# Linear polarisation in a phosphosilicate gate layer on SiC

Dear colleague,

The flat-band shift caused by a phosphosilicate layer is proportional to the polarising voltage only if the slow polarisation is proportional to the field in that layer. Below I drop this one assumption and derive the first correction to

$$
|\Delta V_{\rm FB}|=\frac{|V|\,s\,t_p}{\varepsilon_r t_p+(\varepsilon_r+s)\,t_o}.
$$

Here $t_p$ is the phosphosilicate thickness, $t_o$ the undoped oxide thickness, $\varepsilon_r$ the fast relative permittivity of both layers, and $s$ the slow susceptibility at low field. The order from the top is gate, undoped oxide, phosphosilicate, SiC. $V$ is the potential of the gate side of the stack minus that of the SiC surface. Fields and polarisation count as positive when they point from the gate towards the SiC.

## Where linearity enters

The other premises stay in force throughout:

- The layers are uniform, and there is no free charge inside the stack.
- The slow polarisation starts at zero and reaches equilibrium at temperature $T$ under the voltage $V$. It then freezes at that value.
- The charge at the SiC interface is the same in the flat-band readings before and after polarising.

During polarising, the displacement is continuous and the two voltage drops add up to $V$:

$$
\varepsilon_0\varepsilon_r E_o=\varepsilon_0\varepsilon_r E_p+P,\qquad E_o t_o+E_p t_p=V .
$$

Eliminating $E_o$, with $t=t_o+t_p$, gives

$$
E_p\,t+\frac{P\,t_o}{\varepsilon_0\varepsilon_r}=V. \tag{1}
$$

In the two flat-band readings the displacement in the stack is the same, because the interface charge is the same and the field in the SiC surface is zero. The field in the undoped oxide is therefore unchanged, while the field in the phosphosilicate changes by $-P/(\varepsilon_0\varepsilon_r)$. Hence

$$
\Delta V_{\rm FB}=-\frac{P\,t_p}{\varepsilon_0\varepsilon_r}. \tag{2}
$$

A positive polarising voltage moves the flat-band voltage in the negative direction. Neither (1) nor (2) assumes linearity. It enters in one further line, $P=\varepsilon_0 sE_p$. Put into (1), that line gives

$$
E_1=\frac{\varepsilon_r V}{K},\qquad K=\varepsilon_r t+s\,t_o=\varepsilon_r t_p+(\varepsilon_r+s)t_o,
$$

and (2) then returns the formula at the head of this letter.

## The first correction

Reversing the field reverses the polarisation in a layer without a preferred direction. The first term beyond the linear one is then cubic:

$$
P=\varepsilon_0 s\,(E_p-\kappa E_p^3).
$$

Write $E_p=E_1+\delta$ and keep terms of first order in $\kappa$. Equation (1) becomes

$$
\delta\,t+\frac{s\,t_o}{\varepsilon_r}\left(\delta-\kappa E_1^3\right)=0
\quad\Rightarrow\quad
\delta=\frac{s\,t_o}{K}\,\kappa E_1^3 .
$$

The polarisation therefore changes by

$$
\varepsilon_0 s\,(\delta-\kappa E_1^3)=-\varepsilon_0 s\,\kappa E_1^3\,\frac{\varepsilon_r t}{K},
$$

and the corrected shift is

$$
|\Delta V_{\rm FB}|=\frac{|V|\,s\,t_p}{K}\left(1-r\,\kappa E_1^2\right),\qquad r=\frac{\varepsilon_r t}{K}. \tag{3}
$$

The factor $r$ is the feedback of the stack. When the polarisation falls short of its linear value, its opposing field falls short too. $E_p$ then rises and restores part of the loss. For positive $s$ and $t_o$, $r$ is less than 1, so a correction calculated at fixed field $E_1$ would be too large by the factor $1/r$.

## A model for the cubic coefficient

To give $\kappa$ a value, take a density $N$ of independent units. In each, a charge $q$ equal to the elementary charge sits in one of two equally deep sites, displaced by $+a$ or $-a$ along the field from their midpoint. A fixed opposite charge keeps the unit neutral. Let the field acting on the charge be $E_p$. The site energies are $\mp qaE_p$, and Boltzmann weights give

$$
P=Nqa\tanh\frac{qaE_p}{k_BT}.
$$

With $\tanh y=y-y^3/3+\dots$ one reads off

$$
s=\frac{Nq^2a^2}{\varepsilon_0k_BT},\qquad
\kappa=\frac13\left(\frac{qa}{k_BT}\right)^2 .
$$

Define $x=qa|E_1|/(k_BT)$. The fractional loss of shift in (3) is then $r x^2/3$.

The next term shows how far this can be carried. Let $u=E_p/E_1$, and let $p$ be the shift divided by its linear value. Equation (1) and the two-site law become

$$
ru+(1-r)p=1,\qquad p=\frac{\tanh(xu)}{x}. \tag{4}
$$

Matching powers of $x$ gives

$$
p=1-\frac{r x^2}{3}+\frac{r(5r-3)}{15}\,x^4+\dots
$$

For $r>3/5$ the fourth-order term is positive and returns part of what the first correction removes.

The sign of the whole effect does not depend on the expansion. For positive $y$, $\tanh y<y$, so (4) gives $p<u$. Since $ru+(1-r)p=1$ is a weighted mean of $u$ and $p$, it follows that $p<1$. In this model the linear formula overestimates the shift at every nonzero voltage.

## Your stack

The phosphosilicate layer is 5 nm thick and lies under 50 nm of undoped oxide. I take a polarising temperature of 420 K and a stack voltage of 10 V. The assumed model parameters are $\varepsilon_r=$ 4, $N=$ 2 × 10²⁰ $\mathrm{cm^{-3}}$ and $a=$ 0.1 nm. The numbers that follow belong to this model.

| Quantity | Value |
|---|---|
| Slow susceptibility $s$ | 1.00 |
| Linear field in the phosphosilicate, $E_1$ | 1.48 MV/cm |
| Ratio $x$ of dipole energy to thermal energy | 0.409 |
| Feedback factor $r$ | 0.815 |
| Linear shift | 185.2 mV |
| First correction to its magnitude | −8.4 mV |
| Fractional correction | −4.55 % |

Solving (4) numerically, without expanding the hyperbolic tangent, gives a shift of 177.0 mV. The first correction leaves an error smaller than a tenth of the correction itself.

Because $E_1$ is proportional to $V$, the fractional correction grows as $V^2$. The same stack at three voltages gives these shift magnitudes:

| $V$ (V) | Linear (mV) | With first correction (mV) | Full two-site law (mV) |
|---|---|---|---|
| 5 | 92.6 | 91.5 | 91.5 |
| 10 | 185.2 | 176.7 | 177.0 |
| 20 | 370.3 | 302.9 | 312.1 |

At the highest voltage the first correction removes too much, in line with the positive fourth-order term.

For a chosen fractional tolerance $\eta$, setting $rx^2/3=\eta$ gives the voltage

$$
V_\eta=\frac{K k_BT}{\varepsilon_r qa}\sqrt{\frac{3\eta}{r}} .
$$

For $\eta=$ 1 % this is 4.69 V.

There is also a ceiling. Since $\tanh y<1$, the polarisation stays below $Nqa$, and (2) keeps the shift below

$$
\frac{Nqa\,t_p}{\varepsilon_0\varepsilon_r},
$$

which is 452 mV here. The linear formula reaches this value at $x=1$, that is at 24.4 V, and exceeds it at higher voltage.

The curve with the first correction passes through a maximum and then falls, while the shift from the full two-site law keeps rising below the ceiling. Both are plotted with the linear shift against the stack voltage, for 5 nm of phosphosilicate under 50 nm of undoped oxide at 420 K, with $\varepsilon_r=$ 4, $N=$ 2 × 10²⁰ $\mathrm{cm^{-3}}$ and $a=$ 0.1 nm held fixed.

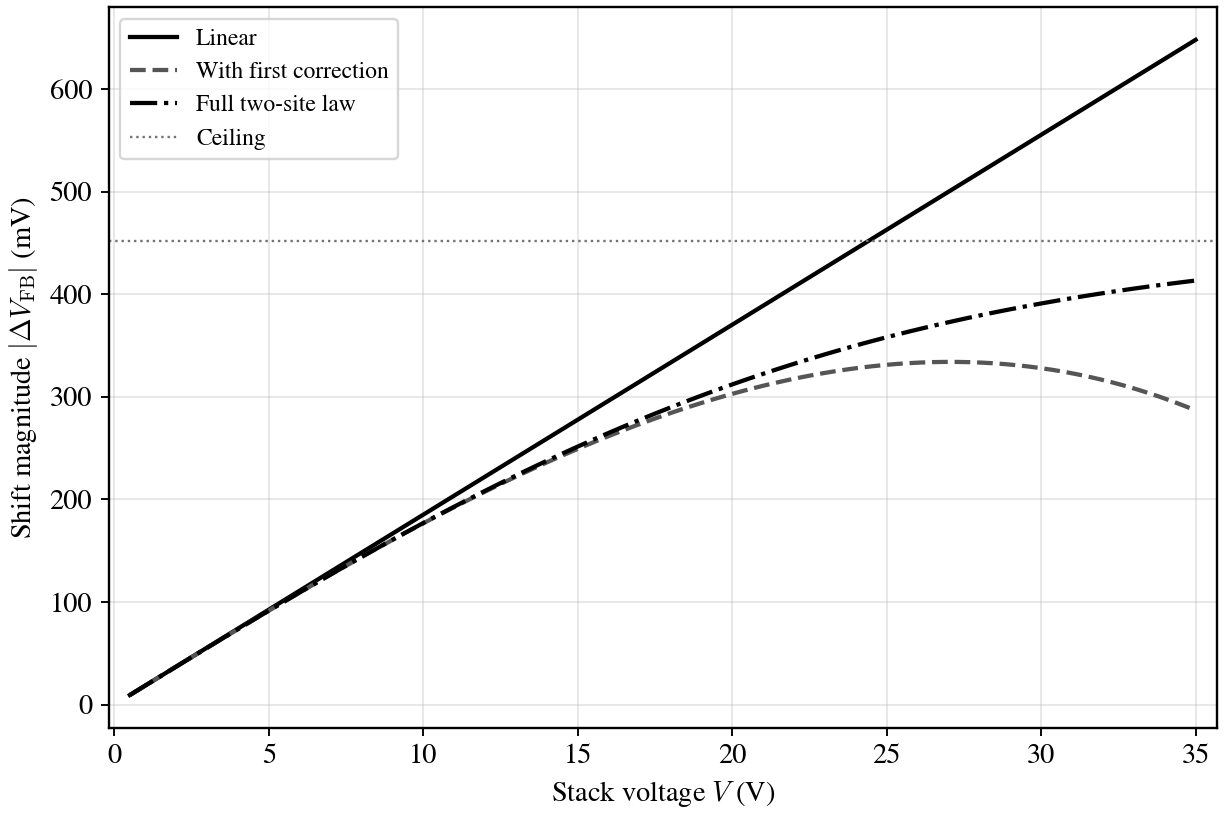

## What the assumption does to a fitted susceptibility

Suppose you invert the linear formula to obtain a susceptibility from a measured shift:

$$
s_{\rm app}=\frac{|\Delta V_{\rm FB}|\,\varepsilon_r t}{|V|t_p-|\Delta V_{\rm FB}|t_o}.
$$

Insert (2) for the shift and use (1) in the denominator. The result is

$$
s_{\rm app}=\frac{P}{\varepsilon_0E_p}=s\,(1-\kappa E_p^2).
$$

The fit returns the ratio of polarisation to field at the working point. To first order it is low by the fraction $\kappa E_1^2$, without the factor $r$. The fitted susceptibility thus loses a larger fraction than the shift does. At 10 V the full two-site shift gives $s_{\rm app}=$ 0.947, against the low-field value 1.00.

## Finding the correction from two readings

Equation (3) lets you determine the correction without knowing $N$, $a$ or $\kappa$. Polarise from the same unpolarised state at the same temperature, once at $V$ and once at twice that voltage. With the shifts $\Delta V_{\rm low}$ and $\Delta V_{\rm high}$ at the lower and the higher voltage, form

$$
R=\frac12\,\frac{|\Delta V_{\rm high}|}{|\Delta V_{\rm low}|}.
$$

If $c$ is the fractional correction at the lower voltage, the one at the higher voltage is $4c$. Then

$$
R=\frac{1-4c}{1-c}=1-3c+O(c^2),
$$

so the fractional loss at the higher voltage is $4(1-R)/3$ to first order.

Apply this to the model shifts at 5 V and 10 V from the full two-site law. The ratio is $R=$ 0.9670, and the estimated loss at 10 V is 4.40 %. The loss found directly from the full solution is 4.39 %. To see the curvature, you must resolve the difference between twice the lower-voltage shift and the higher-voltage shift, which is 6.0 mV.

## How the site geometry changes the coefficient

The model places every pair of sites along the field. If the pair axes are instead randomly oriented, and $m$ is the cosine of the angle between axis and field, the moment along the field averages to

$$
qa\int_0^1 m\tanh(ym)\,dm
=qa\,\frac y3\left(1-\frac{y^2}{5}+\dots\right),\qquad y=\frac{qaE_p}{k_BT}.
$$

At the same $a$, three times the density $N$ restores the same $s$, and with it the same linear shift, $E_1$ and $r$. The coefficient $\kappa$ changes from $(qa/k_BT)^2/3$ to $(qa/k_BT)^2/5$. The first correction at 10 V then falls from 4.55 % to 2.73 % of the linear shift. The two-reading estimate covers both geometries, because it uses the $V^2$ dependence of the correction and leaves $\kappa$ free.